\noindent Dear colleague,

\medskip
\noindent For your doubly charged oxygen vacancy in SrTiO$_3$, the image correction depends strongly on whether the ions may relax. With the ions clamped it is 0.941 eV; with the full static response it is 14.2 meV. Both follow from one formula, whose premises, limits and crossovers are set out below.

\section*{Conventions and premises}

Formulas are in Gaussian units; for SI, replace $q^2$ by $q^2/(4\pi\varepsilon_0)$. The cell is a cube of side $L$, repeated periodically, with a uniform background that makes it neutral. The electrostatic potential averages to zero over the cell. The correction is
\begin{equation}
\Delta E = E_{\rm isolated}-E_{\rm periodic},
\end{equation}
so it is added to the computed energy. Any separate alignment of the band edges is left out of $\Delta E$.

The model has three premises.
\begin{enumerate}
\item The interaction with the images and the background is divided by a scalar dielectric constant $\varepsilon\ge 1$.
\item This interaction is expanded in the extent of the charge and cut after the second moment, which is the order $L^{-3}$ at fixed moment.
\item The charge entering the second moment consists of $q/\varepsilon$ at the defect and $q(1-1/\varepsilon)$ spread uniformly over the cell. Its total is $q$.
\end{enumerate}

\section*{From the lattice potential to the shape factor}

A unit point charge with its images and background has the potential
\begin{equation}
G(\mathbf r)=\frac1L\int_0^\infty\!\frac{ds}{\sqrt s}
\left[\sum_{\mathbf n}e^{-\pi s|\mathbf r/L-\mathbf n|^2}-s^{-3/2}\right],
\end{equation}
where $\mathbf n$ runs over all integer triples. The term $\mathbf n=0$ integrates to $1/r$. Near the site, cubic symmetry makes the remaining quadratic term isotropic, and Poisson's equation with background density $-1/L^3$ fixes its coefficient:
\begin{equation}
G(\mathbf r)=\frac1r-\frac{\alpha}{L}+\frac{2\pi r^2}{3L^3}+O(r^4/L^5).
\end{equation}
To obtain $\alpha$, remove the $1/r$ term and set $\mathbf r=0$. With $\vartheta(s)=\sum_n e^{-\pi n^2s}$ this gives
\begin{equation}
\alpha=\int_0^\infty\frac{ds}{\sqrt s}\left[1+s^{-3/2}-\vartheta(s)^3\right].
\end{equation}
The identity $\vartheta(1/s)=\sqrt s\,\vartheta(s)$ maps the interval from 0 to 1 onto that from 1 to infinity, and
\begin{equation}
\alpha=3-\int_1^\infty\left(1+s^{-1/2}\right)\left[\vartheta(s)^3-1\right]ds .
\end{equation}
The value is $\alpha=$ 2.837.

Now take a density $\rho$ with total charge $q$, no dipole about the defect, and second moment $Q=\int\rho\,r^2d^3r$. Expanding the square gives
\begin{equation}
\frac12\iint\rho(\mathbf r)\rho(\mathbf r')|\mathbf r-\mathbf r'|^2d^3r\,d^3r'=qQ .
\end{equation}
The periodic energy therefore differs from the isolated one by $-\alpha q^2/(2L)+2\pi qQ/(3L^3)$ before division by $\varepsilon$. Reversing the sign and dividing,
\begin{equation}
\Delta E=\frac1\varepsilon\left[\frac{\alpha q^2}{2L}-\frac{2\pi qQ}{3L^3}\right].
\end{equation}
For a point-like local part, $Q$ comes from the uniform charge alone. The mean of $r^2$ over a cube is $L^2/4$, so $Q=q(1-1/\varepsilon)L^2/4$ and
\begin{equation}
\Delta E=\frac{\alpha q^2}{2\varepsilon L}\,F(\varepsilon),\qquad
F=1-\kappa\left(1-\frac1\varepsilon\right),\qquad
\kappa=\frac{\pi}{3\alpha}.
\end{equation}
Here $\kappa=$ 0.369.

Two consequences matter for the interpretation. First, the second moment grows as $L^2$, so the term of nominal order $L^{-3}$ ends up scaling as $1/L$. The omitted terms, of the form $r^{2m}/L^{2m+1}$, also scale as $1/L$ when the charge reaches the cell faces. The cut in premise 2 thus defines the model; it is not justified by large $L$. Second, if a point charge is screened through the factor $1/\varepsilon$ alone, then $Q=0$ and $F=1$. The reduction below the monopole term is the effect of premise 3.

\section*{Dimensional analysis}

Let the local charge have a finite root-mean-square radius $b$. In Gaussian units $q^2$ is an energy times a length, so
\begin{equation}
\Delta E=\frac{q^2}{L}\,\Phi\!\left(\varepsilon,\frac bL\right).
\end{equation}
The local part adds $qb^2/\varepsilon$ to $Q$, which determines the function:
\begin{equation}
\Delta E=\frac{\alpha q^2}{2\varepsilon L}
\left[F(\varepsilon)-\frac{4\kappa b^2}{\varepsilon L^2}\right].
\end{equation}
I restrict $b$ to at most $L/2$, the root-mean-square radius of the uniform charge.

\section*{Weak and strong screening}

For $b=0$, measure the correction by its unscreened value:
\begin{equation}
S(\varepsilon)=\frac{\Delta E}{\alpha q^2/(2L)}
=\frac{1-\kappa}{\varepsilon}+\frac{\kappa}{\varepsilon^2}.
\end{equation}
Weak screening means $\varepsilon=1+\delta$ with small $\delta$:
\begin{equation}
S=1-(1+\kappa)\delta+(1+2\kappa)\delta^2+O(\delta^3).
\end{equation}
The part $-\delta$ of the linear term comes from dividing the monopole energy by $\varepsilon$; the part $-\kappa\delta$ comes from the uniform charge.

For strong screening the leading term is $(1-\kappa)/\varepsilon$, and the next is smaller by the factor $\kappa/[(1-\kappa)\varepsilon]$. The two would be equal at $\varepsilon=\kappa/(1-\kappa)=$ 0.585. This lies below 1, so the $1/\varepsilon$ term is the larger one throughout the allowed range. The shape factor itself falls from 1 to $1-\kappa$ and is halfway at $\varepsilon=2$.

The sensitivity to the dielectric constant is
\begin{equation}
\frac{d\ln\Delta E}{d\ln\varepsilon}
=-1-\frac{\kappa}{(1-\kappa)\varepsilon+\kappa}.
\end{equation}
The exponent thus runs from $-(1+\kappa)$ at $\varepsilon=1$ to $-1$ at large $\varepsilon$.

\section*{Large and small cells}

At fixed $b$ and large $L$, the leading correction is $\alpha q^2F/(2\varepsilon L)$. The finite radius lowers it by
\begin{equation}
\frac{2\pi q^2b^2}{3\varepsilon^2L^3},
\end{equation}
which is a true $L^{-3}$ term. The local and uniform parts contribute equally to $Q$ at
\begin{equation}
L_\times=\frac{2b}{\sqrt{\varepsilon-1}} .
\end{equation}
For $\varepsilon>2$ this length is below $2b$, the smallest cell admitted here, so the uniform part dominates $Q$ in every admitted cell.

At the small end, $L=2b$, the bracket equals $1-\kappa$ for any $\varepsilon$. Near that end write $L=2b(1+\eta)$ with small $\eta$; the bracket is then $1-\kappa+2\kappa\eta/\varepsilon+O(\eta^2)$. Setting the derivative of $\Delta E$ with respect to $L$ to zero places its maximum at
\begin{equation}
L_{\max}=b\sqrt{\frac{12\kappa}{(1-\kappa)\varepsilon+\kappa}} .
\end{equation}
This falls below $2b$ once $\varepsilon$ exceeds $2\kappa/(1-\kappa)=$ 1.17. Above that value, enlarging an admitted cell lowers the correction monotonically.

\section*{Small and large charge}

With $\varepsilon$ and $b$ independent of $q$, the correction is proportional to $q^2$ at both ends, with no further term in $q$. A crossover in charge appears when an energy tolerance $E_*$ is set. For $q=ze$ and $b=0$, the correction equals the tolerance at
\begin{equation}
z_*=\sqrt{\frac{2\varepsilon LE_*}{\alpha e^2F}},\qquad
L_*=\frac{\alpha q^2F}{2\varepsilon E_*}.
\end{equation}
The first expression holds at fixed cell size, the second at fixed charge.

\section*{Your vacancy}

The 135 atoms, counted before the oxygen is removed, form $3\times3\times3$ cubic unit cells of five atoms. The room-temperature lattice constant is 3.905 \AA\ (compiled value, Zhang 2017), so $L=$ 11.7 \AA. The charge is $q=2e$. Before screening, the monopole correction is 6.98 eV.

For clamped ions I use the high-frequency constant 5.2 (compiled value, Pishtshev 2010, temperature not stated). For relaxed ions I use the room-temperature static constant 310 (compiled value, Hong 2013). The model assumes that the cell responds with these bulk constants. For $b=0$:

\begin{center}
\begin{tabular}{lcc}
\hline
 & clamped ions & relaxed ions\\
\hline
$\varepsilon$ & 5.2 & 310\\
monopole term (meV) & 1340 & 22.5\\
shape factor $F$ & 0.702 & 0.632\\
$\Delta E$, $3\times3\times3$ cell (meV) & 941 & 14.2\\
$\Delta E$, $4\times4\times4$ cell (meV) & 706 & 10.7\\
$\Delta E$, $6\times6\times6$ cell (meV) & 471 & 7.11\\
\hline
\end{tabular}
\end{center}

The shape term removes 400 meV from the clamped-ion monopole value and 8.28 meV from the relaxed-ion value. Its fractional effect is larger for relaxed ions, but its energy is smaller because the whole correction is divided by $\varepsilon$.

For the finite radius, take an assumed $b=$ 1.5 \AA. It lowers the clamped-ion correction by a further 6.24 meV and the relaxed-ion correction by 0.00176 meV. The corresponding lengths $L_\times$ are 1.46 \AA\ and 0.171 \AA, both below your cell side.

Now set a tolerance of 50 meV, again with $b=0$. The crossovers are as follows.
\begin{itemize}
\item In $\varepsilon$, at your cell size and charge, solving $S=s$ with $s=2LE_*/(\alpha q^2)$ gives
\begin{equation}
\varepsilon_*=\frac{1-\kappa+\sqrt{(1-\kappa)^2+4\kappa s}}{2s},
\end{equation}
or $\varepsilon_*=$ 88.6. It lies between the two compiled constants.
\item In $L$, the clamped-ion correction reaches the tolerance at 221 \AA, or 56.5 lattice constants. The relaxed-ion value is already below the tolerance in your cell.
\item In charge, $z_*$ is 0.461 for clamped ions and 3.75 for relaxed ions. With clamped ions even a singly charged defect exceeds the tolerance; with relaxed ions the doubly charged one stays below it.
\end{itemize}

The choice of response therefore decides the outcome at this tolerance. Applying the relaxed-ion correction to a clamped-ion energy would leave out 0.927 eV of the correction defined here. Use the clamped-ion column if the atoms stayed at their bulk positions, and the relaxed-ion column if they moved with the full static response.

The correction falls through the tolerance of 50 meV between the clamped-ion and relaxed-ion dielectric constants. Plotted against $\varepsilon$ are $\Delta E$ and the monopole term alone, for $q=2e$, $L=$ 11.7 \AA\ and $b=0$. The two curves coincide at $\varepsilon=1$ and then separate, with their ratio approaching $1-\kappa=$ 0.631 at large $\varepsilon$.

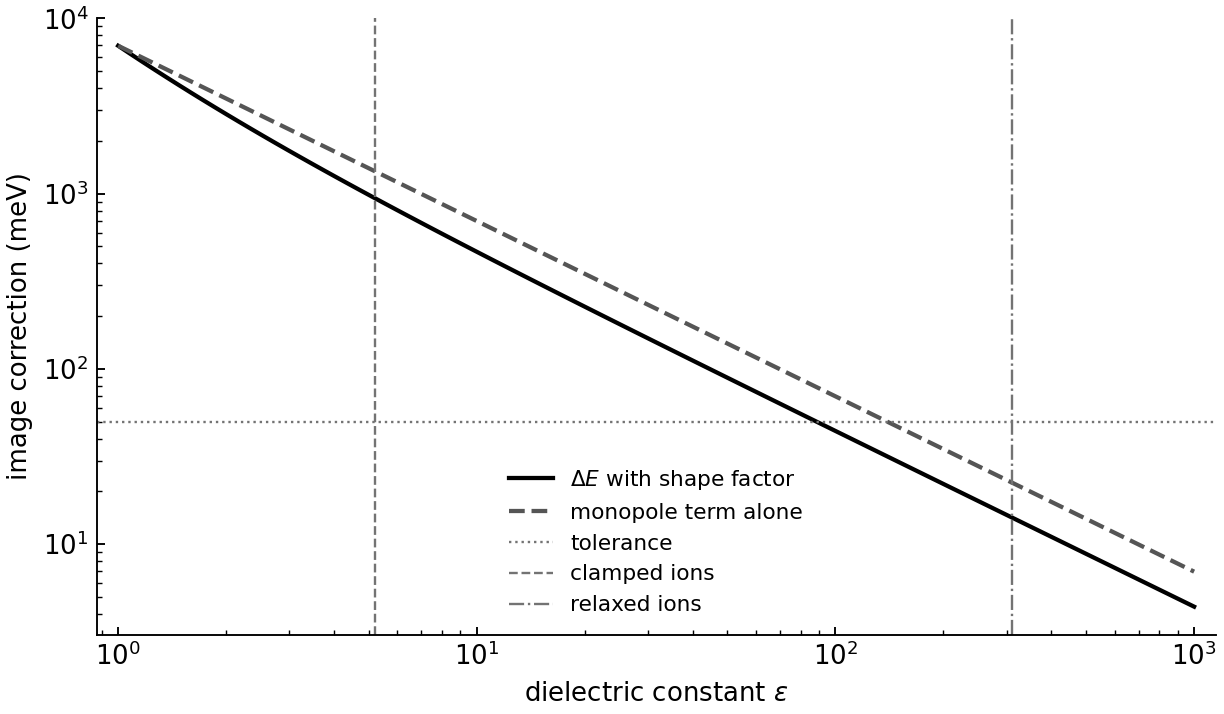

